\section*{Grain-controlled roughening of a polycrystalline metal}

When a polycrystalline metal is etched in cycles and its grains differ in etch per cycle, an initially flat surface becomes rough. A point of the surface keeps its etch per cycle while the same grain is exposed there, and draws a new one when the next grain appears. This page derives the resulting height variance. Let $s^2$ be the variance of the etch per cycle between grains, and let its correlation over $j$ cycles be $e^{-j/c}$. For $c\gg1$ the height variance after $n$ cycles is
\begin{equation}
\sigma_h^2(n)=2(sc)^2\left[\frac nc-1+e^{-n/c}\right].
\label{main}
\end{equation}
It grows as $n^2$ while $n\ll c$ and linearly in $n$ when $n\gg c$. The derivation also gives $c$ in terms of the grain height, and a bound on the error of \eqref{main}.

\section*{Premises and conventions}

The coordinate $z$ points into the film, and the surface starts flat at $z=0$. The surface is divided into columns that are narrow compared with the lateral size of a grain. The depth to which a column has receded after $k$ cycles is $z_k$, with $z_0=0$. Surface height is $-z_k$, so height and depth have the same variance. Angle brackets denote an expectation over columns.

\begin{enumerate}
\item Removal acts along $z$ alone. Side walls between columns are not etched, and no material is redeposited.
\item The thickness removed in a cycle is set by the grain exposed at the start of that cycle:
\begin{equation}
z_k=z_{k-1}+\bar a+\delta_k,\qquad \delta_k=\delta(z_{k-1}).
\label{step}
\end{equation}
Here $\bar a$ is the mean etch per cycle over the grains, and $\delta(z)$ is the deviation belonging to the grain at depth $z$ in the column.
\item The grain boundaries met along a column form a Poisson process in $z$ with density $1/H$. The distances between successive boundaries are then exponentially distributed with mean $H$, which is the mean grain height.
\item The deviations of successive grains in a column are independent of each other and of the boundary positions. They have mean zero and variance $s^2$, and they are bounded, $|\delta|\le Ks$, with a fixed number $K$ and $Ks<\bar a$.
\item The surface contains so many grains that an average over its area may be replaced by the expectation over columns.
\item The variance is calculated to lowest order in $s/\bar a$, at fixed $n$, $K$ and $\bar a/H$.
\end{enumerate}

\section*{From grain height to correlation in cycles}

Take two fixed depths $z$ and $z'$ in one column. If no boundary lies between them, they belong to the same grain and $\langle\delta(z)\delta(z')\rangle$ receives the value $s^2$. If at least one boundary lies between them, the two deviations are independent with mean zero and contribute nothing. For a Poisson process of density $1/H$ the probability of no boundary in a length $|z-z'|$ is $e^{-|z-z'|/H}$. Hence
\begin{equation}
\langle\delta(z)\,\delta(z')\rangle=s^2e^{-|z-z'|/H}.
\label{depthcorr}
\end{equation}

The process samples $\delta$ at the depths $z_k$, which themselves depend on the grains already removed. This dependence has to be shown to be of higher order. By \eqref{step} and the bound on $\delta$,
\begin{equation}
|z_k-k\bar a|\le kKs .
\end{equation}
So $z_k$ lies in a fixed interval of length $2kKs$ centred on $k\bar a$. The probability that this interval contains a boundary is at most the expected number of boundaries in it, $2kKs/H$. If it contains none, then $\delta(z_k)=\delta(k\bar a)$.

For two cycles with indexes up to $n$, replacing both actual depths by the mean depths therefore changes the product of deviations with a probability of at most $4nKs/H$. The change in the product is at most $2(Ks)^2$. The error in the expectation of the product is at most
\begin{equation}
\frac{4nKs}{H}\,2(Ks)^2=\frac{8n(Ks)^3}{H},
\end{equation}
which is of third order in $s$. In the same way $\langle\delta_k\rangle$ differs from zero by at most $(2nKs/H)(2Ks)$. This is of second order, so a product of two such means is of fourth order. The covariance is of second order, and to that order \eqref{depthcorr} gives
\begin{equation}
\langle\delta_j\delta_k\rangle-\langle\delta_j\rangle\langle\delta_k\rangle
=s^2e^{-|j-k|/c},\qquad c=\frac{H}{\bar a}.
\label{cyclecorr}
\end{equation}
The correlation length $c$, counted in cycles, is the number of average cycles needed to remove one mean grain height.

\section*{Summing the covariances}

The depth after $n$ cycles is $z_n=n\bar a+\sum_{k=1}^n\delta_k$. The variance of a sum is the sum of all covariances. With $\rho=e^{-1/c}$,
\begin{equation}
\sigma_h^2=s^2S_n,\qquad
S_n=\sum_{j=1}^n\sum_{k=1}^n\rho^{|j-k|}
=n+2\sum_{m=1}^{n-1}(n-m)\rho^m .
\label{double}
\end{equation}
The last form collects the $n$ terms with $j=k$ and the $2(n-m)$ ordered pairs whose indexes differ by $m$.

To evaluate the remaining sum, write the factor $n-m$ as the number of integers $r$ with $m\le r\le n-1$, and sum over $m$ first:
\begin{equation}
\begin{aligned}
\sum_{m=1}^{n-1}(n-m)\rho^m
&=\sum_{r=1}^{n-1}\sum_{m=1}^{r}\rho^m
=\frac{\rho}{1-\rho}\sum_{r=1}^{n-1}(1-\rho^r)\\
&=\frac{\rho}{1-\rho}\left[n-1-\frac{\rho-\rho^n}{1-\rho}\right]
=\frac{n\rho}{1-\rho}-\frac{\rho(1-\rho^n)}{(1-\rho)^2}.
\end{aligned}
\end{equation}
Insertion into \eqref{double} gives
\begin{equation}
S_n=n\,\frac{1+\rho}{1-\rho}-\frac{2\rho(1-\rho^n)}{(1-\rho)^2}.
\label{closed}
\end{equation}
For $n=1$ this is $(1+\rho-2\rho)/(1-\rho)=1$, as it must be: one cycle produces the variance $s^2$.

\section*{Long correlation}

Set $x=1/(2c)$, so that $\rho=e^{-2x}$. Dividing numerators and denominators in \eqref{closed} by suitable powers of $e^{-x}$ gives
\begin{equation}
S_n=n\coth x-\frac{1-e^{-n/c}}{2\sinh^2x}.
\label{hyper}
\end{equation}
For small $x$, $\coth x\to1/x=2c$ and $1/(2\sinh^2x)\to1/(2x^2)=2c^2$. These leading terms turn \eqref{hyper} into
\begin{equation}
S_n\simeq 2cn-2c^2\left(1-e^{-n/c}\right)
=2c^2\left[u-1+e^{-u}\right],\qquad u=\frac nc .
\label{cont}
\end{equation}
Multiplication by $s^2$ gives \eqref{main}. Since the two terms partly cancel for small $u$, the error needs a bound.

The partial-fraction expansion of the hyperbolic cotangent, for $x>0$, is
\begin{equation}
\coth x=\frac1x+\sum_{k=1}^{\infty}\frac{2x}{x^2+\pi^2k^2}.
\end{equation}
Each term of the sum is positive and smaller than $2x/(\pi^2k^2)$. With $\sum_k k^{-2}=\pi^2/6$,
\begin{equation}
0<\coth x-\frac1x<\frac x3 .
\label{b1}
\end{equation}
Differentiating the expansion term by term, which uniform convergence of the differentiated series allows, gives
\begin{equation}
\frac1{x^2}-\frac1{\sinh^2x}
=\sum_{k=1}^{\infty}\frac{2(\pi^2k^2-x^2)}{(\pi^2k^2+x^2)^2}
<\sum_{k=1}^{\infty}\frac{2}{\pi^2k^2}=\frac13 .
\label{b2}
\end{equation}
The left side is positive because $\sinh x>x$.

Let $\Delta$ be $S_n$ minus the right side of \eqref{cont}. By \eqref{hyper},
\begin{equation}
\Delta=n\left(\coth x-\frac1x\right)
+\frac{1-e^{-u}}2\left(\frac1{x^2}-\frac1{\sinh^2x}\right).
\end{equation}
Both terms are positive. The first is below $nx/3=u/6$ by \eqref{b1}. The second is below $(1-e^{-u})/6$ by \eqref{b2}, hence below $u/6$. Therefore
\begin{equation}
0<\Delta<\frac u3 .
\label{absbound}
\end{equation}

For a relative bound, a lower limit on \eqref{cont} is needed. From $\tanh(u/2)<u/2$ it follows that $2(1-e^{-u})<u(1+e^{-u})$, so $e^{-u}>(2-u)/(2+u)$ and
\begin{equation}
u-1+e^{-u}>\frac{u^2}{2+u}.
\label{lower}
\end{equation}
Dividing \eqref{absbound} by $2c^2$ times this limit gives
\begin{equation}
\frac{\Delta}{2c^2(u-1+e^{-u})}<\frac{2+u}{6c^2u}
=\frac1{3cn}+\frac1{6c^2}.
\label{relbound}
\end{equation}
The right side is small for every $n\ge1$ once $c\gg1$. A long correlation is thus sufficient for \eqref{main} to represent the sum \eqref{closed}, and no separate condition on $n$ is required.

\section*{From quadratic to linear growth}

Expanding the exponential for $u\ll1$ gives
\begin{equation}
\sigma_h^2=s^2n^2\left[1-\frac{n}{3c}+\dots\right],\qquad n\ll c .
\label{early}
\end{equation}
At this stage most columns still expose their first grain. Each column has its own constant rate, so the height spread is $n$ times the rate spread. For $u\gg1$ the exponential vanishes and
\begin{equation}
\sigma_h^2\simeq2cs^2n-2(sc)^2\simeq2cs^2n,\qquad n\gg c .
\label{late}
\end{equation}
Here a column has passed through many grains, and their independent leads and lags add in variance.

Both leading laws are upper limits to \eqref{main}: $e^{-u}<1-u+u^2/2$ gives $\sigma_h^2<s^2n^2$, and $e^{-u}<1$ gives $\sigma_h^2<2cs^2n$. They are equal at
\begin{equation}
n_\times=2c ,
\end{equation}
that is, at a mean depth of twice the mean grain height.

The scaled roughness $\sigma_h/(sc)$ from \eqref{main} is plotted against $n/c$ on logarithmic axes, together with the two leading laws; in these variables the curves are the same for all $s$ and $c$. The full result leaves the early law gradually, runs below the point where the two laws cross, and approaches the late law from below.

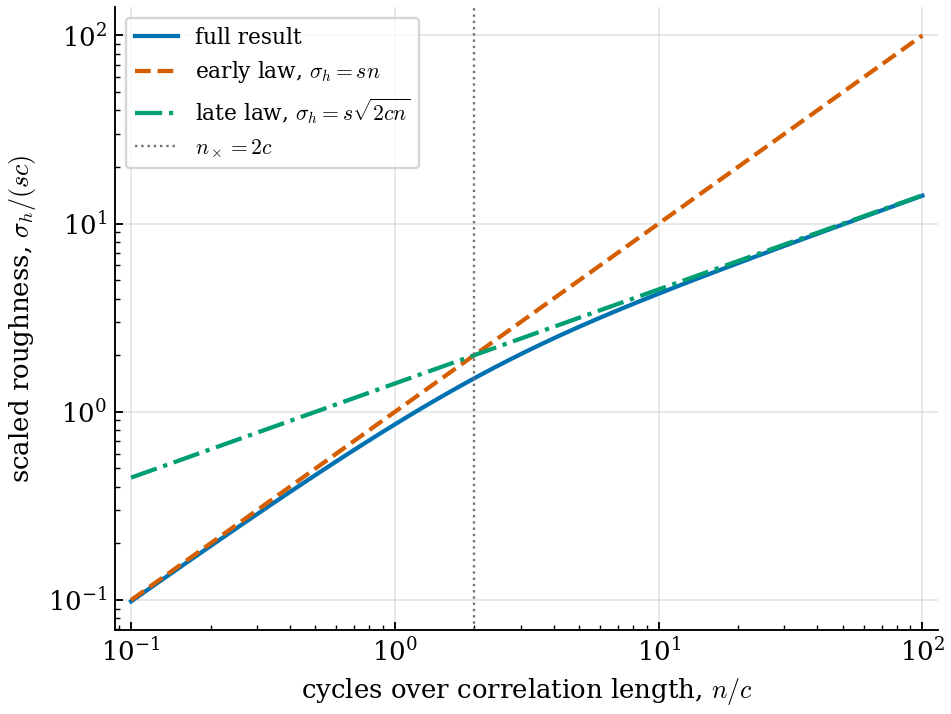

The passage between the laws is described by the local exponent
\begin{equation}
\gamma(u)=\frac{d\ln\sigma_h^2}{d\ln n}
=\frac{u(1-e^{-u})}{u-1+e^{-u}}.
\label{gamma}
\end{equation}
It tends to 2 for $u\to0$ and to 1 for $u\to\infty$. In between it stays within these limits: $\gamma>1$ is equivalent to $e^u>1+u$, and $\gamma<2$ is equivalent to $\tanh(u/2)<u/2$. At $n=n_\times$ one has $u=2$ and $\gamma=2\tanh1=$ 1.52.

\section*{The same result as a function of depth}

To lowest order in $s/\bar a$ the mean depth is $D=n\bar a$. With $c=H/\bar a$, equation \eqref{main} becomes
\begin{equation}
\sigma_h^2=2\left(\frac s{\bar a}\right)^2H^2
\left[\frac DH-1+e^{-D/H}\right].
\label{depthform}
\end{equation}
At a given depth and grain height, the roughness depends on the relative spread $s/\bar a$ and no longer on $\bar a$ itself. A recipe that halves both $\bar a$ and $s$ needs twice as many cycles and leaves the same roughness. For $D\gg H$, \eqref{depthform} gives $\sigma_h\simeq(s/\bar a)\sqrt{2HD}$, so at fixed relative spread and depth a film with lower grains ends smoother.

\section*{A case without expansion in the spread}

The lowest-order step can be tested on grains of two kinds. Let $\delta=\eta s$, where $\eta=+1$ or $-1$ with equal probability for each new grain. Premises 1 to 5 are kept, with $s<\bar a$, and premise 6 is dropped. A grain of kind $\pm$ is still exposed after one more cycle with probability
\begin{equation}
q_\pm=e^{-(\bar a\pm s)/H}.
\end{equation}
Otherwise the newly exposed grain has either kind with equal probability. Let $\eta_k$ denote the kind exposed at the start of cycle $k$. Since a Poisson process has no memory, the next kind depends on the past through the present kind alone, and
\begin{equation}
\langle\eta_{k+1}\rangle_{\eta_k}=b+\lambda\eta_k,\qquad
\lambda=\frac{q_++q_-}2,\qquad b=\frac{q_+-q_-}2 ,
\label{markov}
\end{equation}
where the subscript marks the condition. Averaging \eqref{markov} with $\langle\eta_1\rangle=0$ gives the means
\begin{equation}
m_k=\langle\eta_k\rangle=b\,\frac{1-\lambda^{k-1}}{1-\lambda}.
\end{equation}
Repeated use of \eqref{markov} shows that for $k\ge j$ the covariance of $\eta_j$ and $\eta_k$ is $\lambda^{k-j}$ times the variance of $\eta_j$. That variance is $1-m_j^2$, because $\eta_j^2=1$. Summing over $k$ for each $j$, with pairs $k>j$ counted twice, gives
\begin{equation}
\sigma_h^2=s^2\sum_{j=1}^n(1-m_j^2)
\left[1+\frac{2\lambda(1-\lambda^{n-j})}{1-\lambda}\right].
\label{two}
\end{equation}
For $s/\bar a\to0$ at fixed $\bar a/H$, $b\to0$ and $\lambda\to\rho$, and \eqref{two} returns to $s^2S_n$. The quantity $m_j$ is negative for $j>1$: grains that etch fast are removed in fewer cycles, so after the first cycle the slow kind is exposed more often.

\section*{Numerical illustration: a tungsten film with low grains}

Consider a model tungsten film with an assumed mean grain height $H=$ 6 nm. The assumed mean etch per cycle is $\bar a=$ 0.2 nm, and its assumed standard deviation between grains is $s=$ 0.02 nm. The results below belong to this model, since no measured property of tungsten enters.

The correlation length is $c=H/\bar a=$ 30 cycles, and the two growth laws cross at $2c=$ 60 cycles, or a depth of 12 nm. After $n=$ 150 cycles the mean depth is 30 nm and $u=n/c=$ 5. Equation \eqref{main} gives
\begin{equation}
\sigma_h^2=\text{2.88 nm}^2,\qquad
\sigma_h=\text{1.70 nm}.
\end{equation}

The table follows the same film through the passage. The last two columns are the square roots of the leading laws in \eqref{early} and \eqref{late}, and $\sigma_h$ lies below both in every row.

\begin{center}
\begin{tabular}{rrrrr}
$n$ & $D$ (nm) & $\sigma_h$ (nm) & $sn$ (nm) & $s\sqrt{2cn}$ (nm)\\
\hline
10 & 2 & 0.189 & 0.200 & 0.490\\
60 & 12 & 0.904 & 1.20 & 1.20\\
150 & 30 & 1.70 & 3 & 1.90\\
600 & 120 & 3.70 & 12 & 3.79\\
\end{tabular}
\end{center}

Two approximations can be checked at $n=$ 150. The closed sum \eqref{closed} exceeds \eqref{cont} by a fraction 1.4 × 10⁻⁴, within the bound 2.6 × 10⁻⁴ from \eqref{relbound}. If the grains are of the two kinds treated above, \eqref{two} gives $\sigma_h=$ 1.693 nm, against 1.698 nm from \eqref{main}.

Finally, \eqref{depthform} can be solved for the spread that a roughness target allows. For $\sigma_h=$ 1 nm at the same depth and grain height, the relative spread $s/\bar a$ must be 5.89\%, in place of the assumed 10\%.